Lecturer: Take a capacitive process discharge in argon at 100 mTorr, operating at the electron density n₀ = 10¹⁶ m⁻³. At an assumed gas temperature T = 300 K, the ideal gas law gives the gas density n_g = p/(k_B T) = 3.22 × 10²¹ m⁻³. We describe it by a global model with uniform densities, a ground level and one metastable level, and we infer the rate coefficients from data. The data are made for the exercise, so the results belong to the model and not to real argon.

Student: Before I infer anything, I need to know which processes the model contains.

Lecturer: There are five. Electrons of density n_e ionise ground-state atoms with the rate coefficient K_iz and excite them to the metastable level with K_gm. They ionise metastables with K_mi and quench them to the ground level with K_q. Metastables are also lost to the wall with the frequency ν_w. We take all five parameters as positive constants and hold the ground-state density at n_g. A steady metastable density n_m then obeys

K_gm n_e n_g = (K_mi + K_q) n_e n_m + ν_w n_m.   (1)

Define the effective ionisation coefficient by writing the ion production per unit volume as K_eff n_e n_g = K_iz n_e n_g + K_mi n_e n_m. Solving (1) for n_m and inserting it gives

K_eff = K_iz + K_gm K_mi/(K_mi + K_q + ν_w/n_e).   (2)

With the abbreviations K_t = K_mi + K_q, S = K_gm K_mi/K_t and n_c = ν_w/K_t, this becomes

K_eff = K_iz + S n_e/(n_e + n_c).   (3)

Student: Stepwise ionisation takes two electron collisions. Its contribution to K_eff ought to keep growing in proportion to n_e.

Lecturer: It grows that way for n_e ≪ n_c, where the wall removes most metastables and the term tends to K_gm K_mi n_e/ν_w. For n_e ≫ n_c the electrons both create and destroy them, so n_m tends to K_gm n_g/K_t and the term saturates at S. At n_e = n_c the wall loss equals the loss by electrons, and the term is S/2.

Student: So I could scan the power and record K_eff against n_e. But the rate coefficients are averages over the electron energy distribution. Why should that stay fixed?

Lecturer: In a steady scan it cannot. Suppose charged particles are lost with a frequency ν_L set by that distribution, the gas density and the geometry. Their balance requires n_g K_eff = ν_L. With the distribution unchanged, the right side is constant while the left side rises strictly with n_e, so at most one density satisfies it. Our data therefore represent a kinetics calculation in which the distribution is frozen at that of the operating point, n_e is prescribed, and the charged-particle balance is not imposed. Call the resulting values of K_eff y₁, y₂ and y₃:

n₁ = 1 × 10¹⁵ m⁻³:   y₁ = 5.18 × 10⁻¹⁸ m³/s
n₂ = 10¹⁶ m⁻³:   y₂ = 1.16 × 10⁻¹⁷ m³/s
n₃ = 1 × 10¹⁷ m⁻³:   y₃ = 1.54 × 10⁻¹⁷ m³/s

I hold back a fourth value as a test. Each value has an independent relative standard error of 1 %, rounding included. We treat n_e and n_g as free of error.

Student: Equation (3) has three unknowns, but it is nonlinear in n_c. How do I know that the solution is unique?

Lecturer: By constructing it. The densities are n₀/r, n₀ and r n₀, with r = 10. Put x = n_c/n₀. Taking differences removes K_iz:

A = y₂ − y₁ = S x (r − 1)/[(1 + x)(1 + r x)],
B = y₃ − y₂ = S x (r − 1)/[(1 + x)(r + x)].

Their ratio removes S:

R = B/A = (1 + r x)/(r + x),   so   x = (r R − 1)/(r − R).   (4)

As x runs from zero to infinity, R rises strictly from 1/r to r. Each ratio in that interval gives one positive x, and a ratio outside it gives none.

Now let P = S/(1 + x) be the stepwise term at the operating point. The expressions for A and B give r/A − 1/B = (r + 1)/P, and therefore

P = (r + 1) A B/(r B − A),   K_iz = y₂ − P,   S = P (1 + x).   (5)

Student: I get A = 6.42 × 10⁻¹⁸ m³/s and B = 3.80 × 10⁻¹⁸ m³/s, so R = 0.592, which lies inside the interval. Then x = 0.523 and P = 8.50 × 10⁻¹⁸ m³/s, and the three parameters are

n_c = 5.23 × 10¹⁵ m⁻³,
K_iz = 3.10 × 10⁻¹⁸ m³/s,
S = 1.29 × 10⁻¹⁷ m³/s.

But the model has five. Would two more densities supply the rest?

Lecturer: No number of densities would. Choose any positive K_t and any fraction b between 0 and 1, and set K_mi = b K_t, K_q = (1 − b) K_t, K_gm = S/b and ν_w = n_c K_t. Every such choice has the same S and n_c, and hence the same curve (3). Two data of another kind are needed.

Here they are, also made for the exercise. At the operating point the metastable density is n_m = 2.7 × 10¹⁷ m⁻³, with a relative standard error of 10 %. When the electrons are removed at fixed gas conditions, n_m decays exponentially with the time constant τ = 0.48 ms, with a relative standard error of 5 %. These errors are independent of each other and of the earlier ones.

Student: Without electrons dn_m/dt = −ν_w n_m, which fixes ν_w. The definition of n_c then fixes K_t, the stepwise term P = K_mi n_m/n_g fixes K_mi, and (1) fixes K_gm:

ν_w = 1/τ,   K_t = ν_w/n_c,   K_mi = P n_g/n_m,
K_q = K_t − K_mi,   K_gm = (n_m/n_g)(ν_w/n₀)(1 + 1/x).   (6)

The values are

ν_w = 2080 s⁻¹,
K_mi = 1.01 × 10⁻¹³ m³/s,
K_q = 2.97 × 10⁻¹³ m³/s,
K_gm = 5.09 × 10⁻¹⁷ m³/s.

All are positive, as the model demands. Still, they rest on a ratio of differences. Why should I trust the digits?

Lecturer: Carry the errors through to first order and see. Write ε_i = δy_i/y_i, ε_m = δn_m/n_m and ε_τ = δτ/τ for the relative errors of the data, and δln Q = δQ/Q for any quantity Q. From R = B/A,

δln R = (y₁/A) ε₁ − y₂ (1/A + 1/B) ε₂ + (y₃/B) ε₃.

The middle value enters twice, since raising it enlarges A and reduces B. Differentiating (4) gives d ln R/d ln x = (r² − 1) x/[(1 + r x)(r + x)]. Its reciprocal is the gain G from R to n_c:

δln n_c = G δln R,   G = [r² + 1 + r (x + 1/x)]/(r² − 1).   (7)

Here G = 1.27. Since x + 1/x is smallest at x = 1, the gain has its minimum, (r + 1)/(r − 1), when the scan is centred on n_c.

Student: And for K_iz I have to differentiate all of (5)?

Lecturer: We can get the error of the whole curve at once. Vary the three parameters in (3) at a fixed electron density n:

δK_eff(n) = δK_iz + δS n/(n + n_c) − S n δn_c/(n + n_c)².

Multiplied by (n + n_c)², this is a polynomial in n of degree at most two. The curve passes through the data, so at n = n_i the polynomial equals (n_i + n_c)² δy_i. Three values determine it, and Lagrange interpolation gives

δK_eff(n) = Σ_i w_i(n) y_i ε_i,
w_i(n) = [(n_i + n_c)/(n + n_c)]² Π_(j≠i) (n − n_j)/(n_i − n_j),   (8)

where i and j run from 1 to 3. At n = 0 the curve equals K_iz, so δK_iz = Σ_i w_i(0) y_i ε_i, with the weights 1.59, −1.05 and 0.455. The remaining errors follow from (5) and (6):

δP = y₂ ε₂ − δK_iz,
δln S = δln P + [x/(1 + x)] δln n_c,
δln K_mi = δln P − ε_m,
δln K_gm = ε_m − ε_τ − δln n_c/(1 + x),
δK_q = −K_t (ε_τ + δln n_c) − K_mi δln K_mi.   (9)

Each relative error is now a linear combination of five independent errors. Multiply each coefficient by the relative standard error of its datum, add the squares and take the root. In this list the coefficients belong to ε₁, ε₂, ε₃, ε_m and ε_τ, in that order, and the relative standard error of the result comes last:

n_c:   1.02, -6.15, 5.13, 0, 0;   8.1 %
K_iz:   2.66, -3.92, 2.26, 0, 0;   5.2 %
P:   -0.97, 2.79, -0.82, 0, 0;   3.1 %
S:   -0.62, 0.68, 0.94, 0, 0;   1.3 %
K_mi:   -0.97, 2.79, -0.82, −1, 0;   10.5 %
K_gm:   -0.67, 4.04, -3.37, 1, −1;   12.4 %
K_q:   -1.04, 7.30, -6.60, 0.34, -1.34;   12.4 %
ν_w:   0, 0, 0, 0, −1;   5.0 %

Student: That looks wrong. S is computed from P and n_c, yet its relative error is smaller than either of theirs. Adding their two contributions in quadrature gives me 4.1 %.

Lecturer: That addition requires independent errors, and P and n_c come from the same three values. Compare their rows: for each datum the two coefficients have opposite signs. An error that raises P lowers 1 + x, and the two changes partly cancel in the product. You must combine the coefficients of each datum before squaring.

Student: Then I question the independence of the data themselves. What if all three y_i are too large by one common factor?

Lecturer: The factor cancels in R, so n_c, K_t and K_gm are unchanged. By (5) and (6), P, K_iz, S and K_mi are all multiplied by it, and K_q loses what K_mi gains. That also checks the list: the first three coefficients sum to zero for n_c and K_gm, and to one for K_iz, P, S and K_mi.

Student: I care about the operating point. Wouldn't densities close to n₀ serve better than this wide scan?

Lecturer: Test it with r = 2, taking the three values from the curve we just found and giving them the same relative errors. The differences A and B shrink, which raises the standard error of ln R from 0.0638 to 0.148. The gain rises too, from 1.27 to 3.29. The first-order relative error of n_c becomes 49 % in place of 8.1 %, so the narrow scan is worse on both counts.

Student: With coefficients as large as those for n_c, I want to see the first-order formula checked even for the wide scan.

Lecturer: Take y₂, whose coefficient is the largest in magnitude in that row, and repeat the full inversion (4). Raising y₂ by one standard error lowers n_c by 6.03 %, and lowering it by one standard error raises n_c by 6.29 %. The first-order formula gives 6.15 % for both magnitudes, which lies between them.

Student: One objection remains. We have fitted five parameters to five data, so the agreement does not test the shape of the curve.

Lecturer: The value I held back does. At n₄ = 3 × 10¹⁵ m⁻³ it is y₄ = 7.89 × 10⁻¹⁸ m³/s. Equation (3) predicts 7.82 × 10⁻¹⁸ m³/s. The weights (8) at that density are 0.437, 0.820 and −0.257, so the prediction has a standard error of 1.1 × 10⁻¹⁹ m³/s. Since y₄ was not used in the fit, its error is independent, and here quadrature is correct: the difference has a standard error of 1.3 × 10⁻¹⁹ m³/s. The difference itself is 7.0 × 10⁻²⁰ m³/s, or 0.53 standard errors. The fourth value is consistent with the curve.

Student: Then which regime is the discharge in, linear or saturated?

Lecturer: It lies between them. At n₀ the stepwise term has reached the fraction f = 1/(1 + x) of its limit S, and δf = −f (1 − f) δln n_c, so f = (65.7 ± 1.8) %. Its share of all ionisation is P/y₂, whose relative error is δln P − ε₂, and that share is (73.3 ± 1.6) %. In this model most ions at the operating point are made through the metastable level, and K_eff is 3.74 times the direct coefficient K_iz.

You can see K_eff climb from K_iz towards K_iz + S, passing halfway at n_c = 5.23 × 10¹⁵ m⁻³, with the operating point, the middle of the three fitted values, still on the rise. The curve is (3) with our inferred parameters, drawn against n_e on a logarithmic axis with the gas density and the electron energy distribution held fixed. It passes through y₁, y₂ and y₃ by construction, so only its agreement with the held-back y₄ tests its shape.

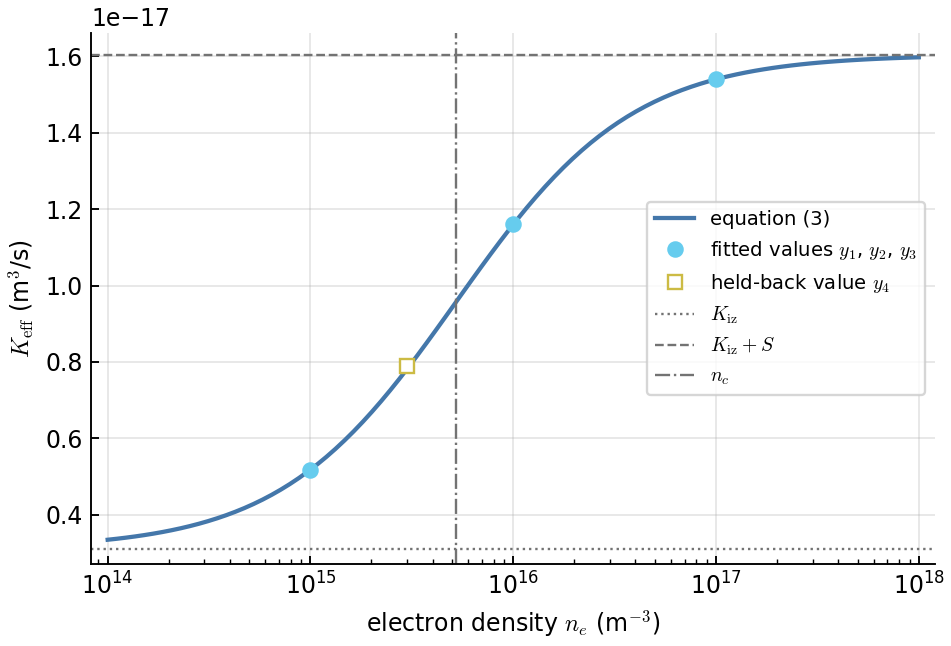

